Dear colleague,

Two-photon absorption turns the Kerr phase of a guide from a linear into a logarithmic function of the launched intensity. With $I_0$ the intensity just inside the input, $n_2$ the Kerr coefficient, $b$ the two-photon absorption coefficient and $k_0=2\pi/\lambda$ the vacuum wavenumber, the self-phase shift at the end of the guide is
\begin{equation}
\phi=\frac{k_0 n_2}{b}\,\ln\left(1+b I_0 L_{\rm eff}\right),
\qquad
L_{\rm eff}=\frac{1-e^{-\alpha L}}{\alpha},
\label{eq:main}
\end{equation}
where $L$ is the length and $\alpha$ the linear power loss per unit length. Below I derive this law from stated premises, draw out what it means for your measurement, and evaluate it for a model germanium guide at a wavelength of 2.8 $\mu$m.

\section*{Premises and conventions}

The light travels in one guided mode at angular frequency $\omega$. I write its field as a fixed transverse profile times the real part of
\begin{equation}
a(z,t')\,e^{i(\beta_0 z-\omega t)},\qquad t'=t-z/v_g ,
\end{equation}
where $\beta_0$ is the real propagation constant at low power, $v_g$ the group velocity, and $t'$ the time measured in a frame that moves with the pulse. In this sign convention a rise of the refractive index gives a positive phase. The amplitude is scaled so that $|a|^2=I=P/A$, with $P$ the guided power and $A$ a fixed reference area. The input lies at $z=0$ and the output at $z=L$.

The premises are these.
\begin{enumerate}
\item The light runs forward in this one mode. Reflection and transfer to other modes are set to zero.
\item Linear loss removes intensity at the rate $\alpha I$ per unit length, with $\alpha\ge 0$ uniform along the guide.
\item The Kerr effect is instantaneous and adds $n_2 I$ to the effective index, with $n_2>0$ constant.
\item Two-photon absorption is instantaneous and removes intensity at the rate $bI^2$ per unit length, with $b>0$ constant.
\item Group-velocity dispersion, self-steepening, heating, absorption of higher order, and the absorption and index change of free carriers are set to zero.
\end{enumerate}

Because the responses are instantaneous and dispersion and self-steepening are set to zero, no term couples different values of $t'$. Each time slice of a pulse therefore evolves along $z$ by itself, and $t'$ can be suppressed until we return to pulses.

The coefficients $n_2$ and $b$ belong to the mode and refer to the area $A$. If you replace $A$ by $sA$, the intensity becomes $I/s$. The same physical index change and the same fractional loss then require $sn_2$ and $sb$. The products $n_2I$ and $bI$, and the ratio $n_2/b$, keep their values, so the phase does not depend on the choice of reference area.

\section*{From the amplitude to two real equations}

An index change $n_2I$ adds $k_0n_2I$ to the propagation constant, which contributes $ik_0n_2I\,a$ to $da/dz$. For the losses, note that
\begin{equation}
\frac{d|a|^2}{dz}=2\,{\rm Re}\left(a^*\frac{da}{dz}\right).
\end{equation}
A term $-\kappa a/2$ in $da/dz$ thus gives $-\kappa I$ in $dI/dz$. Premises 2 and 4 together demand $\kappa=\alpha+bI$. The amplitude equation is therefore
\begin{equation}
\frac{da}{dz}=\left(ik_0n_2-\frac b2\right)|a|^2a-\frac{\alpha}{2}\,a .
\label{eq:amp}
\end{equation}

Now put $a=\sqrt{I}\,e^{i\phi}$, with $\phi(0)=0$. Differentiation gives
\begin{equation}
\frac{1}{a}\frac{da}{dz}=\frac{1}{2I}\frac{dI}{dz}+i\frac{d\phi}{dz}.
\end{equation}
Divide (\ref{eq:amp}) by $a$ and compare real and imaginary parts:
\begin{eqnarray}
\frac{dI}{dz}&=&-\alpha I-bI^2,\label{eq:I}\\
\frac{d\phi}{dz}&=&k_0n_2I.\label{eq:phi}
\end{eqnarray}
The intensity equation does not contain the phase. We can solve it first and then integrate the phase.

\section*{The intensity along the guide}

Equation (\ref{eq:I}) is a Bernoulli equation, which becomes linear in the reciprocal intensity $w=1/I$. Since $dw/dz=-I^{-2}\,dI/dz$,
\begin{equation}
\frac{dw}{dz}=\alpha w+b .
\end{equation}
Multiply by $e^{-\alpha z}$ and collect the terms in $w$:
\begin{equation}
\frac{d}{dz}\left(we^{-\alpha z}\right)=b\,e^{-\alpha z}.
\end{equation}
Integration from the input to $z$ gives
\begin{equation}
w(z)e^{-\alpha z}-\frac1{I_0}=b\,\Lambda(z),
\qquad
\Lambda(z)=\int_0^z e^{-\alpha z'}dz'=\frac{1-e^{-\alpha z}}{\alpha}.
\end{equation}
For $\alpha=0$ the integral is $\Lambda(z)=z$, which is also the limit of the fraction. Solving for $I=1/w$ yields
\begin{equation}
I(z)=\frac{I_0e^{-\alpha z}}{1+bI_0\Lambda(z)} .
\label{eq:Iz}
\end{equation}
The numerator is the decay by linear loss. The denominator holds the effect of two-photon absorption, which accumulates over the effective length $\Lambda$ because the absorbing intensity itself decays.

\section*{The phase integral}

Insert (\ref{eq:Iz}) in (\ref{eq:phi}) and integrate over the guide:
\begin{equation}
\phi=k_0n_2\int_0^L\frac{I_0e^{-\alpha z}}{1+bI_0\Lambda(z)}\,dz .
\end{equation}
The factor $e^{-\alpha z}dz$ equals $d\Lambda$. With $\Lambda(0)=0$ and $\Lambda(L)=L_{\rm eff}$, the substitution gives
\begin{equation}
\phi=k_0n_2\int_0^{L_{\rm eff}}\frac{I_0\,d\Lambda}{1+bI_0\Lambda}
=\frac{k_0n_2}{b}\ln\left(1+bI_0L_{\rm eff}\right).
\end{equation}
This is (\ref{eq:main}). No expansion in intensity was made, so within the premises it holds from weak to strong absorption.

\section*{Where the logarithm sets in}

Two dimensionless quantities organise the result: the two-photon absorption strength $u$ and the figure of merit ${\cal F}$,
\begin{equation}
u=bI_0L_{\rm eff},\qquad {\cal F}=\frac{n_2}{b\lambda}.
\end{equation}
Since $k_0n_2/b=2\pi{\cal F}$, we can write
\begin{equation}
\phi=\Phi\ln(1+u),\qquad \Phi=2\pi{\cal F}.
\label{eq:short}
\end{equation}

For $u\to0$, $\ln(1+u)/u\to1$, and the phase approaches the familiar linear law
\begin{equation}
\phi_{\rm lin}=\Phi u=k_0n_2I_0L_{\rm eff}.
\end{equation}
The coefficient $b$ has cancelled, as it must when two-photon absorption is weak. For every $u>0$ we have $\ln(1+u)<u$, so the phase lies below this linear value.

For large $u$, separate the leading logarithm:
\begin{equation}
\phi=\Phi\left[\ln u+\ln\left(1+\frac1u\right)\right].
\end{equation}
The second term is positive and smaller than $1/u$, so it vanishes as $u\to\infty$. The passage between the two regimes is visible in the phase gained per unit of $\ln I_0$ at fixed length:
\begin{equation}
\frac{\partial\phi}{\partial\ln I_0}=\Phi\,\frac{u}{1+u}.
\label{eq:rate}
\end{equation}
This rate rises with $u$, equals $\Phi/2$ at $u=1$, and tends to $\Phi$. The intensity $1/(bL_{\rm eff})$ therefore marks the crossover, and the figure of merit fixes the logarithmic rate beyond it.

The word saturation refers here to the slope against intensity,
\begin{equation}
\frac{\partial\phi}{\partial I_0}=\frac{k_0n_2L_{\rm eff}}{1+u},
\end{equation}
which falls towards zero. The phase itself has no upper bound as the intensity grows. Each multiplication of $I_0$ by a factor $m>1$ adds
\begin{equation}
\Delta\phi=\Phi\ln\frac{1+mu}{1+u}<\Phi\ln m .
\label{eq:double}
\end{equation}
The inequality follows from $1+mu<m+mu$.

Length acts differently. When $\alpha>0$, $L_{\rm eff}$ stays below $1/\alpha$, and at fixed launched intensity the phase is bounded:
\begin{equation}
\phi<\Phi\ln\left(1+\frac{bI_0}{\alpha}\right).
\label{eq:long}
\end{equation}
When $\alpha=0$, $L_{\rm eff}=L$, and the phase grows without bound, logarithmically at large length.

\section*{The price of phase in transmitted light}

You can test the law without knowing the launched intensity, provided that you measure phase and transmission together. Equation (\ref{eq:Iz}) gives the transmission between the two guide ends as
\begin{equation}
T=\frac{I(L)}{I_0}=\frac{T_0}{1+u},\qquad T_0=e^{-\alpha L},
\end{equation}
where $T_0$ is its low-power value. Elimination of $u$ with (\ref{eq:short}) leaves
\begin{equation}
\phi=\Phi\ln\frac{T_0}{T},
\qquad
\frac{T}{T_0}=e^{-\phi/\Phi}.
\label{eq:price}
\end{equation}

The same relation can be read off locally. From (\ref{eq:I}),
\begin{equation}
\frac{d}{dz}\ln\left(Ie^{\alpha z}\right)=-bI,
\end{equation}
while the phase advances at the rate $k_0n_2I$. The ratio of the two rates is the constant $-\Phi$ at every point of the guide. Each unit of phase therefore costs the same drop in $\ln(Ie^{\alpha z})$, wherever along the guide it is acquired.

Within the premises, for a continuous beam or a single time slice, a plot of $\phi$ against $\ln(T_0/T)$ is a straight line through the origin with slope $2\pi{\cal F}$. The length, the linear loss and the launched intensity move a data point along the line but leave the slope unchanged. Input and output coupling losses that do not depend on power cancel in $T/T_0$.

Relation (\ref{eq:price}) also sets the cost of a chosen phase. For $\phi=\pi$,
\begin{equation}
\frac{T}{T_0}=\exp\left(-\frac{1}{2{\cal F}}\right).
\label{eq:pi}
\end{equation}
Changing the length alters the intensity required for this phase, but not the ratio $T/T_0$. The required intensity follows by inverting (\ref{eq:short}):
\begin{equation}
I_\pi=\frac{e^{1/(2{\cal F})}-1}{bL_{\rm eff}} .
\label{eq:Ipi}
\end{equation}

\section*{What happens across a pulse}

Restore the time coordinate and take a Gaussian input,
\begin{equation}
I_0(t')=I_{\rm p}e^{-s^2},\qquad s=t'/\tau,\qquad u_{\rm p}=bI_{\rm p}L_{\rm eff},
\end{equation}
with peak intensity $I_{\rm p}$ and duration parameter $\tau$. Each slice obeys (\ref{eq:short}), so
\begin{equation}
\phi(t')=\Phi\ln\left(1+u_{\rm p}e^{-s^2}\right).
\end{equation}
At the fixed output plane the full phase contains $\phi-\omega t$. The instantaneous angular frequency is minus its time derivative, so its shift from $\omega$ is
\begin{equation}
\delta\omega=-\frac{\partial\phi}{\partial t'}
=\frac{2\Phi s}{\tau}\,
\frac{u_{\rm p}e^{-s^2}}{1+u_{\rm p}e^{-s^2}} .
\end{equation}
The shift is negative on the leading side, $s<0$, and positive on the trailing side. The last fraction is smaller than one and tends to one at fixed $s$ as $u_{\rm p}\to\infty$. Hence the frequency sweep at any fixed time approaches the straight line $2\Phi s/\tau$, whose slope no longer depends on the peak intensity. The logarithm has turned the Gaussian profile into a parabolic phase.

\section*{A model germanium guide}

At $\lambda=2.8$ $\mu$m the photon energy is $hc/\lambda=0.443$ eV. Compiled values for germanium are 0.66 eV for the fundamental gap at 300 K (Wing 2021) and 0.8 eV for the direct gap at room temperature (Waroquiers 2013). One photon carries less than the fundamental gap, while two carry 0.886 eV, more than the direct gap. Energy conservation thus permits a direct interband transition by two photons, and $b$ has to be kept.

For the guide I assume $n_2=50$ nm$^2$/W, $b=0.2$ nm/W and $\alpha=0.5$ cm$^{-1}$. These are parameters of a model, and the phases below belong to that model. Let the length be $L=1$ cm, and consider a time slice with launched intensity $I_0=10$ W/$\mu$m$^2$.

The effective length and the absorption strength are
\begin{equation}
L_{\rm eff}=0.787\ {\rm cm},\qquad u=bI_0L_{\rm eff}=15.7.
\end{equation}
The slice lies above the crossover at $u=1$. The figure of merit and the phase scale are
\begin{equation}
{\cal F}=0.0893,\qquad \Phi=2\pi{\cal F}=0.561\ {\rm rad}.
\end{equation}
Equation (\ref{eq:short}) then gives
\begin{equation}
\phi=1.58\ {\rm rad},\qquad \phi_{\rm lin}=8.83\ {\rm rad}.
\end{equation}
Two-photon absorption has reduced the phase to 17.9\% of the value that the linear law assigns to the same launched intensity.

Doubling the intensity adds 0.372 rad by (\ref{eq:double}), below the limiting step $\Phi\ln2=0.389$ rad. Extending the guide without end at the original intensity raises the phase towards the bound (\ref{eq:long}), which is 2.08 rad.

At the original intensity and length, linear loss alone would transmit 60.7\% of the light. With two-photon absorption the transmission is 3.62\%. A phase of $\pi$ would require $I_\pi=171$ W/$\mu$m$^2$ by (\ref{eq:Ipi}), whereas the linear law would ask for 3.56 W/$\mu$m$^2$. At that phase, (\ref{eq:pi}) leaves $T/T_0=0.370$\%. In this model the figure of merit, rather than the available length, sets the ratio $T/T_0$ at a phase of $\pi$.

The inversion (\ref{eq:Ipi}) amounts to finding where the phase curve meets the level $\pi$; the figure shows this for the model guide, with $\phi$ and $\phi_{\rm lin}$ plotted against launched intensity at fixed $\lambda=2.8$ $\mu$m, $L=1$ cm, $\alpha=0.5$ cm$^{-1}$, $n_2=50$ nm$^2$/W and $b=0.2$ nm/W. The curves nearly coincide well below the crossover at $1/(bL_{\rm eff})=0.635$ W/$\mu$m$^2$ and separate increasingly above it. The widening gap is what moves the crossing with $\pi$ from 3.56 W/$\mu$m$^2$ on the linear law to 171 W/$\mu$m$^2$ on the full one.

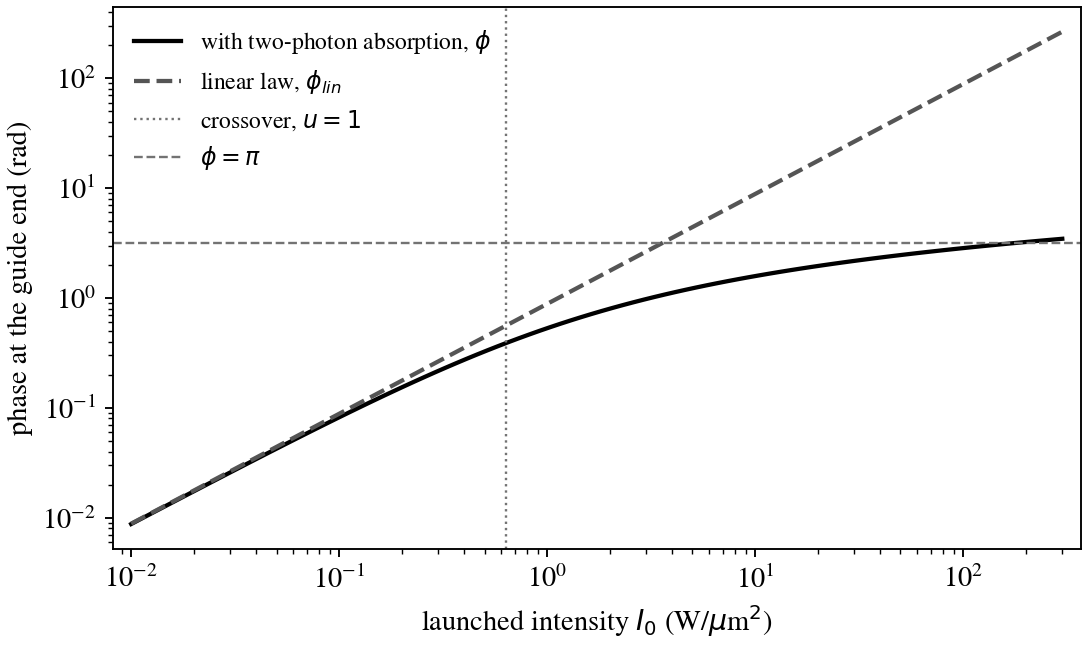

